Electrons scattering elastically off screened charges, Born approximation, $\beta=4k^2/\kappa^2=100$ ($k$ wave number, $1/\kappa$ screening length). I want $\gamma_2$, the decay rate of a $P_2$ pattern in the electrons' directions. A collision through $\theta$ counts towards it with weight $1-P_2(\cos\theta)$. For small turns this is nearly $3(1-\cos\theta)$, which would make $\gamma_2$ three times the current's decay rate $\gamma_1$.

The full integral gives 2.24 times. So the shortcut is $3/2.24=1.34$, or 34 % too high, yet all but one of the blue lines lie in the wedge where it works.

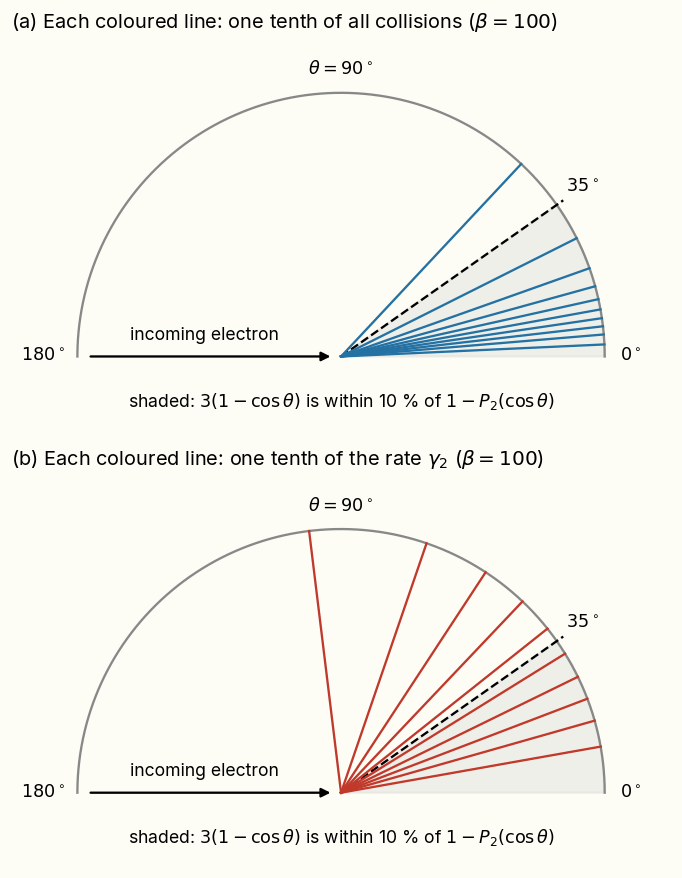

The red lines share out the rate instead of the collisions, and they fan out much wider. Are the rare big turns to blame?

Quick sum: a red line carries 10 % of $\gamma_2$. Inside the wedge the weight is at most 10 % too high, so each line there adds at most about 1 % to the total. Count them: that is all the wedge can supply of the 34 %. The rest comes from the wider turns. At $90^\circ$ the shortcut gives 3 where the true weight is $3/2$.

Range to remember: for a single collision, good to 10 % up to $35^\circ$. For the whole rate, still 14 % high at $\beta=10^4$, and 8 % at $10^6$.